# Horizontal-vertical focus split from astigmatism: a three-beam model

Astigmatism of the form $\rho^2\cos 2\theta$, in polar pupil coordinates $\rho$ and $\theta$, gives horizontal and vertical lines different focus planes. Three diffraction orders suffice to derive the separation in closed form. The numbers below are for a model scanner in air with a numerical aperture NA of 0.75, an astigmatism coefficient $Z_5$ of 2 nm and an assumed wavelength $\lambda$ of 193 nm.

## Conventions

- Pupil coordinates are $\rho$ and $\theta$. The pupil edge is $\rho=1$, and $\theta$ is measured from the $x$ axis. A plane wave at radius $\rho$ reaches the wafer at an angle whose sine is $\mathrm{NA}\,\rho$.
- Vertical lines run along $y$, so their diffraction orders spread along $x$. Horizontal lines run along $x$, so their orders spread along $y$.
- The aberration is the fringe Zernike term $Z_5\rho^2\cos 2\theta$, with $Z_5$ a length. A path $W$ multiplies the wave by $e^{2\pi iW/\lambda}$.
- The observation plane is at $z$, positive along the direction of propagation. The aberration-free focus is at $z=0$.

Imaging is scalar, the mask is thin, and the pupil transmits all waves with $\rho\le 1$ equally. No other aberration is present.

A plane wave acquires the path $z\sqrt{1-\mathrm{NA}^2\rho^2}$ on the way to plane $z$. Expanding the root to second order in $\rho$ and dropping the common path $z$ gives the paraxial defocus term $-z\,\mathrm{NA}^2\rho^2/2$. The total path is therefore

$$W=Z_5\rho^2\cos 2\theta-\frac{z\,\mathrm{NA}^2}{2}\rho^2 .$$

## Why three orders

Two orders with real amplitudes $a$ and $b$ and relative phase $\varphi$ form the intensity

$$a^2+b^2+2ab\cos\!\left(\frac{2\pi x}{p}+\varphi\right).$$

Here $p$ is the fringe period. The phase shifts the fringe but leaves its modulation unchanged, so modulation cannot define a best focus. Adding a third order makes modulation depend on focus.

Take equal lines and spaces of pitch $p$, lit by one plane wave on the axis. The mask transmits fully for $|x|<p/4$ and blocks the rest of the period. Its Fourier amplitudes are $c_0=1/2$ and $c_{\pm1}=1/\pi$, and the second orders vanish. The first orders lie at

$$\rho_1=\frac{\lambda}{p\,\mathrm{NA}} .$$

For $\rho_1\le 1<3\rho_1$, the pupil passes the zeroth and first orders and blocks the third and higher orders.

## Closed-form image

Both first orders acquire the same phase $\varphi$ relative to the zeroth order, because $\cos 2\theta$ is equal at opposite pupil points. The image of vertical lines is

$$I(x)=\left|\frac12+\frac{2}{\pi}e^{i\varphi}\cos\frac{2\pi x}{p}\right|^2
=\frac14+\frac{2}{\pi}\cos\varphi\cos\frac{2\pi x}{p}+\frac{4}{\pi^2}\cos^2\frac{2\pi x}{p}.$$

For horizontal lines, replace $x$ by $y$ and use the phase for that orientation.

At the nominal edge $x=p/4$, the intensity is $1/4$ at every focus setting. Define the normalized edge slope, with the line width $p/2$ as the length scale, by

$$N=-\frac p2\,\frac{1}{I}\frac{dI}{dx}\bigg|_{x=p/4}=8\cos\varphi .$$

Maximum edge slope thus means $\varphi=0$. The value $N=8$ also recurs at other multiples of $2\pi$, in planes $2p^2/\lambda$ apart. Best focus here means the $\varphi=0$ plane, which moves to $z=0$ as $Z_5\to0$.

## The two focus planes

For vertical lines, $\theta=0$ or $\pi$, so $\cos 2\theta=1$. For horizontal lines, $\theta=\pm\pi/2$, so $\cos 2\theta=-1$. Inserting $\rho_1$ gives

$$\varphi_V=\frac{\pi\lambda}{p^2}(z_V-z),\qquad z_V=\frac{2Z_5}{\mathrm{NA}^2},$$

$$\varphi_H=\frac{\pi\lambda}{p^2}(z_H-z),\qquad z_H=-\frac{2Z_5}{\mathrm{NA}^2}.$$

The separation is

$$\boxed{|z_V-z_H|=\frac{4|Z_5|}{\mathrm{NA}^2}}$$

The pitch sets how quickly the edge slope changes with focus, but it cancels from the position of the maximum. Defocus and astigmatism both scale as $\rho_1^2$, so one focus shift balances the aberration at every pitch.

For the model scanner, vertical lines focus at 7.11 nm and horizontal lines at −7.11 nm. The split is 14.2 nm.

## Reading the split through focus

At a common plane $z$, the difference in edge slope is

$$N_V-N_H=16\sin\!\left(\frac{\pi\lambda z}{p^2}\right)\sin\!\left(\frac{\pi\lambda z_V}{p^2}\right).$$

It vanishes at $z=0$, midway between the two best foci. Equal edge slopes there do not imply zero astigmatism. The table evaluates the slopes at $z$ = 100 nm.

| Pitch (nm) | $\rho_1$ | $N_V$ | $N_H$ | Paraxial split (nm) |
|---:|---:|---:|---:|---:|
| 300 | 0.858 | 6.48 | 6.01 | 14.2 |
| 500 | 0.515 | 7.80 | 7.73 | 14.2 |

The splits in the last column come from a numerical search for each slope maximum. They agree with the boxed formula at both pitches.

## Comparison with the general statement

The result extends beyond three beams. Use Cartesian pupil coordinates $\xi=\rho\cos\theta$ and $\eta=\rho\sin\theta$. Since $\rho^2\cos2\theta=\xi^2-\eta^2$,

$$W=\left(Z_5-\frac{z\,\mathrm{NA}^2}{2}\right)\xi^2-\left(Z_5+\frac{z\,\mathrm{NA}^2}{2}\right)\eta^2 .$$

Let a source point illuminate a pattern of vertical lines. All resulting orders share one value of $\eta$, so the $\eta^2$ term is a common phase and disappears from the intensity. The remaining coefficient of $\xi^2$ equals that of an aberration-free system observed at $z-z_V$. This holds for each source point, and hence for their incoherent sum:

$$I_V(x;z)=I_V^{\,0}(x;z-z_V).$$

The superscript 0 marks the aberration-free image. Exchanging the axes gives $I_H(y;z)=I_H^{\,0}(y;z-z_H)$.

Now let the two masks be the same line pattern turned by a quarter turn, and let the source be unchanged by that turn. Their aberration-free images then have the same focus dependence. Any common criterion that depends only on the images, not on the value of $z$, and selects one plane $z_0$ for those images selects $z_0+z_V$ and $z_0+z_H$ with astigmatism. The difference is again $4|Z_5|/\mathrm{NA}^2$, whatever the pitch, number of orders or source shape within these premises.

## What the paraxial premise contributes

The three-beam model can also be solved with the full defocus path $-z\left(1-\sqrt{1-\mathrm{NA}^2\rho^2}\right)$. Since $\mathrm{NA}\,\rho_1=\lambda/p$, setting $\varphi=0$ for each orientation gives

$$|z_V-z_H|_{\text{full}}
=\frac{2|Z_5|\rho_1^2}{1-\sqrt{1-(\lambda/p)^2}}
=\frac{2|Z_5|}{\mathrm{NA}^2}\left[1+\sqrt{1-\left(\frac{\lambda}{p}\right)^2}\right].$$

This split depends on pitch and is smaller than the paraxial value. It is 12.6 nm at a pitch of 300 nm and 13.7 nm at 500 nm. As $\lambda/p\to0$ at fixed NA, the bracket tends to 2 and the formula approaches $4|Z_5|/\mathrm{NA}^2$. In that limit more orders enter the pupil, so the formula then describes the focus balance of the first orders, not the complete image. Pitch independence therefore rests on the quadratic defocus term.

The full split climbs towards the paraxial value as the pitch grows, and the gap between them is widest at the smallest pitch. Both are plotted against pitch for $\mathrm{NA}$ = 0.75, $Z_5$ = 2 nm and $\lambda$ = 193 nm, over a range in which the pupil passes only the zeroth and first orders.

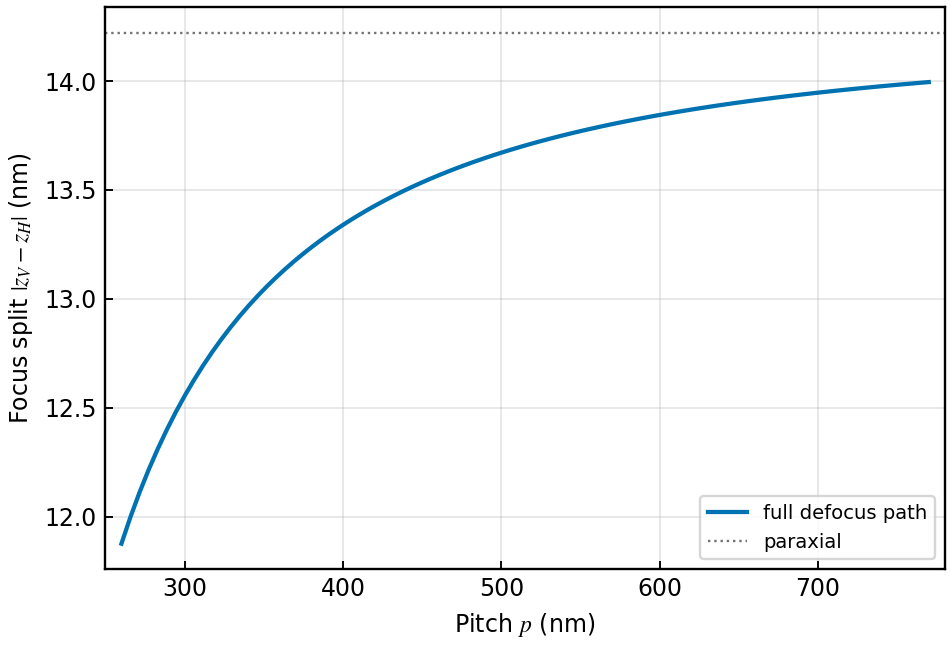

